# Squeeze time of one resist drop under constant force

## Result and premises

A drop of volume $V$ and viscosity $\mu$, pressed between two rigid flat plates by a constant force $F$, thins from the gap $h_0$ to the gap $h_f$ in the time

$$
t_s=\frac{3\mu V^2}{8\pi F}\left(\frac{1}{h_f^4}-\frac{1}{h_0^4}\right). \tag{1}
$$

The premises are the following, and they apply in each problem unless its statement replaces one of them.

1. The plates are rigid, flat and parallel. The substrate rests at $z=0$ and the template lies at $z=h(t)$. The closing speed $U=-dh/dt$ is positive when the gap shrinks.
2. The drop is a circular disc of radius $R(t)$ that touches both plates and keeps its volume $V=\pi R^2h$.
3. The resist is an incompressible Newtonian liquid of constant viscosity $\mu$ and density $\rho$. It does not slip at the plates and is not cured during the squeeze.
4. The film is thin and the flow is slow: $h/R\ll1$ and $\mathrm{Re}=\rho hU/\mu\ll1$. The results are those of leading order in these two numbers.
5. Capillarity, gravity, molecular forces between the plates and the drag of the surrounding gas are left out. The pressure $p$ is measured from the ambient pressure, so that $p=0$ at the rim.
6. The template has no inertia, and the force $F$ that it applies to this one drop is constant.

The distance from the axis of the drop is $r$. The radial and axial velocities of the liquid are $v$ and $w$.

## Problem 1. The flow in the closing gap

Show that the pressure gradient and the velocity field are

$$
\frac{dp}{dr}=-\frac{6\mu U r}{h^3},\qquad
v=\frac{3Ur\,z(h-z)}{h^3},\qquad
w=-U\left(\frac{3z^2}{h^2}-\frac{2z^3}{h^3}\right). \tag{2}
$$

**Solution.** The template displaces volume at the rate $\pi R^2U$, which moves outward through an area $2\pi Rh$. The radial velocity is therefore of order $UR/h$.

In the radial Navier–Stokes equation the viscous term with derivatives across the gap is of order $\mu v/h^2$. The viscous terms with radial derivatives are of order $\mu v/R^2$, smaller by the factor $(h/R)^2$. The inertial terms are of order $\rho v^2/R$, smaller by the factor $\mathrm{Re}$. The axial equation gives a pressure change across the gap of order $\mu U/h$, which is smaller by $(h/R)^2$ than the radial change $\mu UR^2/h^3$. Under premise 4 there remain the lubrication equations

$$
\frac{\partial p}{\partial z}=0,\qquad \frac{dp}{dr}=\mu\frac{\partial^2v}{\partial z^2}.
$$

Two integrations in $z$, with $v=0$ at both plates, give

$$
v=-\frac{1}{2\mu}\frac{dp}{dr}\,z(h-z).
$$

Since $\int_0^h z(h-z)\,dz=h^3/6$, the volume that crosses the cylinder of radius $r$ per unit time is

$$
Q=2\pi r\int_0^h v\,dz=-\frac{\pi r h^3}{6\mu}\frac{dp}{dr}.
$$

The liquid is incompressible, so $Q$ equals the rate $\pi r^2U$ at which the template displaces volume inside that cylinder. This fixes $dp/dr$, and with it $v$, as stated in (2).

The continuity equation now reads

$$
\frac{\partial w}{\partial z}=-\frac1r\frac{\partial(rv)}{\partial r}=-\frac{6Uz(h-z)}{h^3}.
$$

Integration from the substrate, where $w=0$, gives the last member of (2). At $z=h$ it yields $w=-U$, the velocity of the template.

## Problem 2. The pressure and the viscous force

Show that the pressure in the drop and the viscous force with which the drop resists the template are

$$
p(r)=\frac{3\mu U}{h^3}\left(R^2-r^2\right),\qquad
F_v=\frac{3\pi\mu R^4U}{2h^3}. \tag{3}
$$

The second relation is Stefan's law. Show also that the central pressure is twice the mean pressure, and that the power $F_vU$ equals the viscous dissipation.

**Solution.** Integrating the gradient in (2) inward from the rim, where $p=0$, gives the parabola in (3). The viscous normal stress $2\mu\,\partial w/\partial z$ vanishes at $z=h$, so the normal load on the template is the integral of the pressure:

$$
F_v=\int_0^R p\,2\pi r\,dr=\frac{6\pi\mu U}{h^3}\left(\frac{R^4}{2}-\frac{R^4}{4}\right)=\frac{3\pi\mu R^4U}{2h^3}.
$$

The mean pressure is $\bar p=F_v/(\pi R^2)=3\mu UR^2/(2h^3)$, and comparison with (3) gives $p(0)=2\bar p$.

At leading order the dissipation per unit volume is $\mu(\partial v/\partial z)^2$, with $\partial v/\partial z=3Ur(h-2z)/h^3$. Its integral over the drop is

$$
\frac{9\mu U^2}{h^6}\int_0^R 2\pi r^3\,dr\int_0^h(h-2z)^2\,dz
=\frac{9\mu U^2}{h^6}\cdot\frac{\pi R^4}{2}\cdot\frac{h^3}{3}=F_vU.
$$

The work done by the template is thus dissipated in the shear flow.

## Problem 3. The squeeze time at constant volume

Prove (1), and show that the gap and the radius follow

$$
h(t)=h_0\left(1+\frac t\tau\right)^{-1/4},\qquad
R(t)=R_0\left(1+\frac t\tau\right)^{1/8},\qquad
\tau=\frac{3\mu V^2}{8\pi Fh_0^4}, \tag{4}
$$

where $R_0$ is the initial radius. Find how the time depends on the initial gap, and how it changes when the same volume is divided into $N$ equal drops under the same total force.

**Solution.** The drop spreads as it thins, with $R^4=V^2/(\pi^2h^2)$. Stefan's law becomes

$$
F_v=\frac{KU}{h^5},\qquad K=\frac{3\mu V^2}{2\pi}. \tag{5}
$$

By premise 6 the forces on the template balance, $F_v=F$. With $U=-dh/dt$ the variables separate, $dt=-(K/F)\,h^{-5}\,dh$, and

$$
t_s=\frac KF\int_{h_f}^{h_0}\frac{dh}{h^5}=\frac{K}{4F}\left(\frac1{h_f^4}-\frac1{h_0^4}\right).
$$

Because $K/4=3\mu V^2/(8\pi)$, this is (1). For a general instant the same integral reads $t=\tau\,[(h_0/h)^4-1]$. Solving for $h$ gives the first member of (4), and $R=R_0(h_0/h)^{1/2}$ gives the second.

To display the role of the initial gap, write

$$
t_s=t_\infty\left[1-\left(\frac{h_f}{h_0}\right)^4\right],\qquad t_\infty=\frac{3\mu V^2}{8\pi Fh_f^4}.
$$

The time $t_\infty$ is an upper bound on $t_s$ that does not depend on $h_0$. For $h_0\ge 2h_f$ the last halving of the gap, from $2h_f$ to $h_f$, takes $\tfrac{15}{16}t_\infty$, which is more than $\tfrac{15}{16}$ of the whole squeeze time. Halving the target gap multiplies $t_\infty$ by 16.

Now let $N$ equal drops share the volume and the force, with the same $h_0$ and $h_f$. Suppose that they do not touch and that each satisfies premise 4. Each has the volume $V/N$ and carries the force $F/N$, so the factor $V^2/F$ in (1) becomes $V^2/(NF)$. The squeeze time falls to $t_s/N$.

## Problem 4. A head with a spring or with a mass

Replace premise 6, and retain the force law (5).

(a) Show that, for any history of the force, a squeeze from $h_0$ to $h_f$ that lasts a time $t_f$ requires the impulse

$$
\int_0^{t_f}F_v\,dt=\frac K4\left(\frac1{h_f^4}-\frac1{h_0^4}\right)=Ft_s. \tag{6}
$$

(b) A massless head presses through a preloaded spring of stiffness $k$, with initial force $F$. Show that its squeeze time $t_k$ obeys

$$
t_s\le t_k\le\frac{t_s}{1-\delta},\qquad \delta=\frac{k(h_0-h_f)}{F}<1. \tag{7}
$$

(c) A head of mass $M$ starts from rest under the constant force $F$. Show that its squeeze time $t_M$ obeys

$$
t_s\le t_M\le t_s+\sqrt{\frac{2M(h_0-h_f)}{F}}. \tag{8}
$$

**Solution.** (a) Equation (5) is a total derivative,

$$
F_v=-\frac{K}{h^5}\frac{dh}{dt}=\frac K4\frac{d}{dt}\frac1{h^4},
$$

and its integral over time is (6). If $F_v$ stays between two positive values $F_1\le F_2$ during the stroke, the impulse lies between $F_1t_f$ and $F_2t_f$. Hence

$$
\frac{F}{F_2}\,t_s\le t_f\le\frac{F}{F_1}\,t_s. \tag{9}
$$

(b) The spring relaxes as the gap closes, so $F_v=F-k(h_0-h)$. This force lies between $F_1=F(1-\delta)$ and $F_2=F$, and (9) gives (7). A head is called *soft* here when $\delta\ll1$. The word refers to its suspension, while the plates remain rigid.

(c) Newton's law for the head is $M\,dU/dt=F-F_v$. The speed cannot turn negative, because $dU/dt=F/M>0$ whenever $U=0$. Integration over the stroke, with (6), gives $MU_f=Ft_M-Ft_s$, where $U_f$ is the speed at the final gap. Therefore

$$
t_M=t_s+\frac{MU_f}{F}.
$$

Multiplying Newton's law by $U$ and integrating gives the energy balance

$$
\tfrac12MU_f^2=F(h_0-h_f)-\int_0^{t_M}F_vU\,dt.
$$

The last integral is the dissipated energy of Problem 2 and is positive. Thus $0\le U_f\le\sqrt{2F(h_0-h_f)/M}$, and (8) follows.

## Problem 5. The condition for leaving out capillarity

Let the rim be a meniscus of surface tension $\gamma$ that meets both plates at a constant contact angle $\theta$, with $\cos\theta>0$. Assume that the meniscus keeps its static shape while the rim advances, and that the liquid does not cavitate. In keeping with premise 4, retain capillary forces of order $\gamma R^2/h$ and drop those of order $\gamma R$. Show that the meniscus adds the closing force

$$
F_\gamma(h)=\frac{2\gamma V\cos\theta}{h^2}=F\,\frac{h_c^2}{h^2},\qquad h_c^2=\frac{2\gamma V\cos\theta}{F}, \tag{10}
$$

and that the squeeze time becomes

$$
t_\gamma=\frac{K}{2F}\left[\frac1{h_c^2}\left(\frac1{h_f^2}-\frac1{h_0^2}\right)-\frac1{h_c^4}\ln\frac{1+h_c^2/h_f^2}{1+h_c^2/h_0^2}\right]. \tag{11}
$$

Deduce a condition under which (1) may be used in its place.

**Solution.** The assumed static shape has uniform curvature. The curvature around the axis contributes a force of order $\gamma R$ and is dropped, so in a plane through the axis the meniscus is a circular arc of radius $h/(2\cos\theta)$, concave toward the gas. By the Young–Laplace law the pressure in the liquid at the rim is $-2\gamma\cos\theta/h$. The gradient in (2) was fixed by the volume balance and is unchanged, so the whole pressure profile shifts by this amount. The shift acts on the area $\pi R^2=V/h$ and draws the plates together with the force (10). The length $h_c$ is the gap at which this force equals $F$.

The force balance is now $F_v=F+F_\gamma$, or

$$
-\frac K{h^5}\frac{dh}{dt}=F\left(1+\frac{h_c^2}{h^2}\right).
$$

Put $s=1/h^2$, so that $dh/h^5=-s\,ds/2$, and let $s_0$ and $s_f$ be its initial and final values. Then

$$
t_\gamma=\frac K{2F}\int_{s_0}^{s_f}\frac{s\,ds}{1+h_c^2s}
=\frac K{2F}\left[\frac s{h_c^2}-\frac{\ln(1+h_c^2s)}{h_c^4}\right]_{s_0}^{s_f},
$$

which is (11). For $h_c\to0$ the integrand tends to $s$, and (1) is recovered. For $F\to0$ the product $Fh_c^2=2\gamma V\cos\theta$ stays fixed, the logarithmic term vanishes, and the drop closes the gap by itself in the time

$$
t_0=\frac{3\mu V}{8\pi\gamma\cos\theta}\left(\frac1{h_f^2}-\frac1{h_0^2}\right). \tag{12}
$$

Throughout the stroke the total closing force lies between $F$ and $F+F_\gamma(h_f)$. Inequality (9) therefore gives

$$
\frac{t_s}{1+h_c^2/h_f^2}\le t_\gamma\le t_s. \tag{13}
$$

For wetting plates (1) is thus an upper bound, and it approaches $t_\gamma$ when $F\gg F_\gamma(h_f)$. In particular, $F\ge9F_\gamma(h_f)$ ensures that $t_\gamma$ is at least $\tfrac9{10}$ of $t_s$.

## Problem 6. A 0.5 pL drop under a soft low-force head

A drop of 0.5 pL is to be thinned from $h_0=$ 500 nm to $h_f=$ 25 nm under a force $F=$ 1 mN. The gaps and the force are assumed parameters of a model system. So are the viscosity $\mu=$ 0.01 Pa s, the density $\rho=$ 1000 kg/m³, and the stiffness $k=$ 10 N/m and mass $M=$ 0.001 kg of the head, both counted per drop. All the results belong to this model.

(a) Check premise 4 and find the squeeze time.

(b) Bound the separate effects of the spring and of the mass.

(c) Find the force needed to finish in 0.1 s, and the gap that the original force reaches in that time.

(d) Find the squeeze time at the original force for wetting plates, under the premises of Problem 5 and with the assumed values $\gamma=$ 0.03 N/m and $\cos\theta=$ 0.5.

**Solution.** (a) The volume constraint and (5), with $F_v=F$, give

$$
\frac hR=\sqrt{\frac{\pi h^3}{V}},\qquad \mathrm{Re}=\frac{\rho Fh^6}{\mu K}.
$$

Both numbers decrease as the gap closes, so they are largest at the start. There $h/R=$ 0.0280 and $\mathrm{Re}=$ 0.00131, and premise 4 is met over the whole stroke.

The time constant in (4) is $\tau=$ 4.77 µs. The table lists the radius $R=\sqrt{V/(\pi h)}$, the mean pressure $\bar p=Fh/V$ and the elapsed time from (1).

| Gap (nm) | Radius (µm) | Mean pressure (MPa) | Time (ms) |
|---|---|---|---|
| 500 | 17.8 | 1 | 0 |
| 250 | 25.2 | 0.500 | 0.0716 |
| 100 | 39.9 | 0.200 | 2.98 |
| 50 | 56.4 | 0.100 | 47.7 |
| 25 | 79.8 | 0.0500 | 764 |

The squeeze time is $t_s=$ **0.764 s**. The last halving of the gap takes 93.8 % of it.

(b) The spring loses the fraction $\delta=$ 0.475 % of its force over the stroke, so the head is soft. By (7) the spring lengthens the squeeze by at most 3.65 ms. By (8) the mass lengthens it by at most 0.975 ms. Each bound is below one percent of $t_s$.

(c) The time (1) is inversely proportional to the force, so finishing in 0.1 s requires 7.64 mN. With the original force, (4) gives a gap of 41.6 nm at that time.

(d) Equation (10) gives $h_c=$ 122 nm, which lies inside the stroke. At the final gap the capillary force is 24 mN, more than ten times the force of the head. The sufficient condition $F\ge9F_\gamma(h_f)$ would call for 216 mN, and the low-force head does not meet it. Equation (11) then gives $t_\gamma=$ 55.1 ms, while (12) gives $t_0=$ 63.5 ms with no applied force.

On wetting plates the squeeze time $t_\gamma$ levels off at $t_0$ under a weak force, and it approaches the line $t_s\propto1/F$ from below only when $F$ is well above $F_\gamma(h_f)=$ 24 mN. The plot shows both times against the applied force for the 0.5 pL drop thinned from 500 nm to 25 nm, with $\mu=$ 0.01 Pa s, $\gamma=$ 0.03 N/m and $\cos\theta=$ 0.5 held fixed. To the right of the mark at $9F_\gamma(h_f)$, $t_\gamma$ is at least $\tfrac9{10}$ of $t_s$.

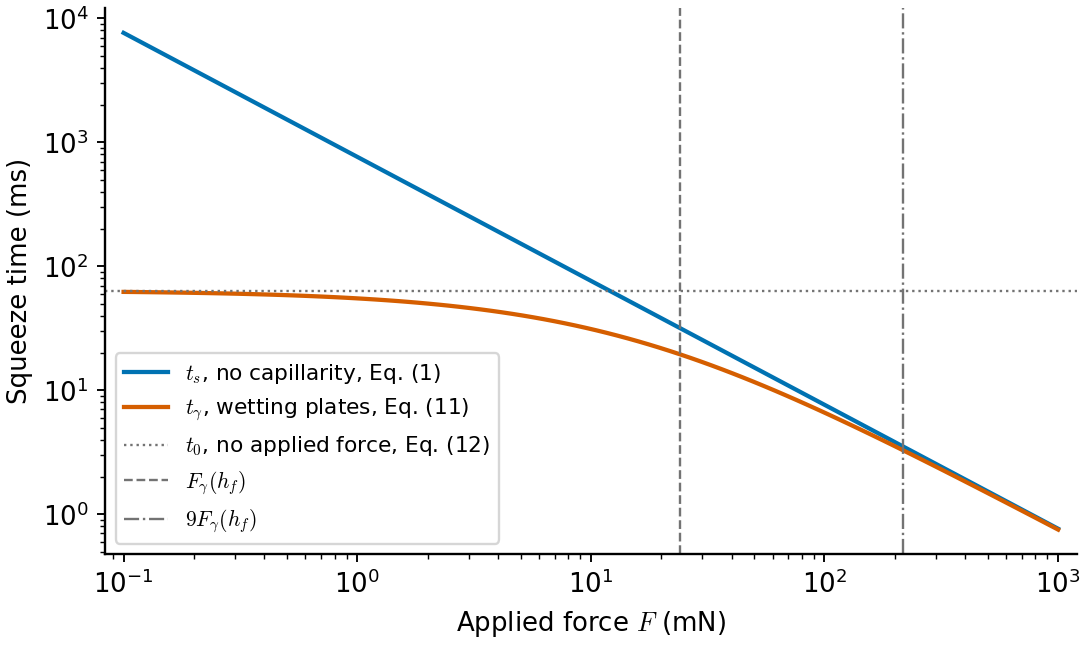

Under the 1 mN head the model drop therefore reaches 25 nm in 0.764 s when capillarity is absent. On the wetting plates that time is an upper bound, and the drop arrives sooner by a factor of 13.9.